Dear colleague,

Take a model Li$_x$CoO$_2$ memory cell in which one charge-transfer interface controls insertion. Let $\eta$ be the overpotential across that interface, positive for insertion, and let $j$ be the insertion current density. With one electron per lithium ion and a transfer coefficient of 1/2,

$$j(\eta)=2j_0\sinh\frac{q\eta}{2kT}.$$

A selected cell receives $\eta$ and a half-selected cell $\eta/2$. Both have the same composition, temperature and $j_0$. With $y=q\eta/4kT$, the identity $\sinh 2y=2\sinh y\cosh y$ gives

$$r=\frac{j(\eta)}{j(\eta/2)}=\frac{\sinh 2y}{\sinh y}=2\cosh\frac{q\eta}{4kT}.$$

For equal pulses, short enough that composition stays fixed, the half-selected cell takes up $1/r$ of the written charge.

**Question**

Start at 300 K and $\eta$ = 20 mV, which is below $kT/q$ = 25.9 mV. Make one change at a time. Which way does $r$ move, and how far?

- **A.** Double $j_0$.
- **B.** Heat both cells to 360 K at fixed $\eta$.
- **C.** Raise $\eta$ to 25 mV.
- **D.** Raise the transfer coefficient for insertion from 1/2 to $1/2+\delta$, with an assumed $\delta$ = 0.1.

**Reasoning first**

Write $u=q\eta/kT$. Expanding the hyperbolic cosine to second order gives $r\approx 2+u^2/16$.

*A.* Both currents double, so $r$ stays put. The selected cell writes twice as fast and is disturbed twice as fast when half-selected.

*B.* Heating lowers $u$, so $r$ falls towards 2. Any change of $j_0$ with temperature cancels, because both cells are equally hot. The excess $r-2$ scales approximately as $T^{-2}$.

*C.* A larger $\eta$ raises $u$, so $r$ rises. The excess scales approximately as $\eta^2$.

*D.* The current law becomes

$$j=j_0\left[e^{(1/2+\delta)u}-e^{-(1/2-\delta)u}\right]=2j_0e^{\delta u}\sinh\frac u2,$$

and therefore

$$r=2e^{\delta u/2}\cosh\frac u4\approx 2+\delta u.$$

This shift is of first order in $u$, whereas the symmetric excess is of second order. For $\delta>0$ it raises $r$ during insertion. Reversing $\eta$ to extract lithium reverses the sign of the shift.

**Then calculation**

The starting ratio is $r$ = 2.0375. The estimates use the leading terms above; the calculated shifts use the full expressions. Every shift is measured from the starting ratio.

| Change | Estimated $\Delta r$ | Calculated $\Delta r$ |
|---|---:|---:|
| A: double $j_0$ | 0 | 0 |
| B: heat | -0.0114 | -0.0115 |
| C: raise $\eta$ | 0.0210 | 0.0212 |
| D: asymmetry, insertion | 0.0774 | 0.0804 |
| D with $\eta$ reversed | -0.0774 | -0.0773 |

The nonzero estimates agree with the calculated shifts to within 5 percent. In this model the assumed asymmetry moves $r$ more than either the heating or the higher overpotential does. On extraction it takes $r$ down to 1.960, below 2, so the half-selected cell then receives more than half the selected cell's current.

The ratio $r$ is plotted against $\eta$, negative for extraction, for the symmetric interface at 300 K and 360 K and for the asymmetric one with $\delta$ = 0.1 at 300 K. The symmetric curves have their minimum of 2 at $\eta=0$, and heating only flattens the curve slightly. The asymmetric curve passes through $\eta=0$ with a slope, so it lies above 2 on insertion and below 2 on extraction over the range shown.

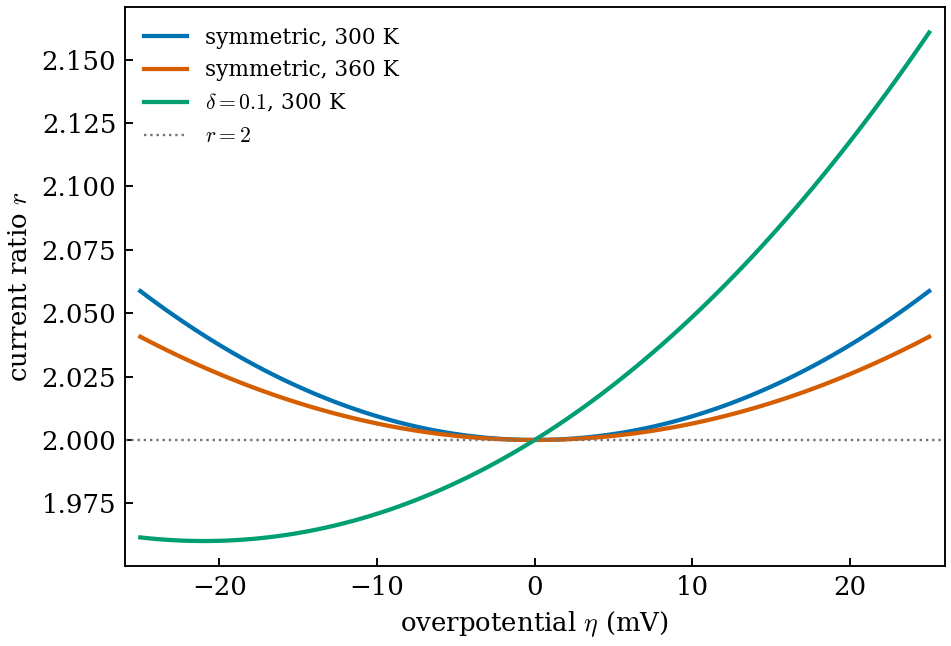

For the symmetric interface, $\cosh$ increases with $\eta>0$. Throughout $0<\eta<kT/q$ the ratio therefore lies between 2 and $2\cosh(1/4)$ = 2.0628. Tuning $\eta$ or $T$ inside this window cannot bring the disturbance current below the fraction $1/[2\cosh(1/4)]$ of the write current, which is 48.5 percent to one decimal place.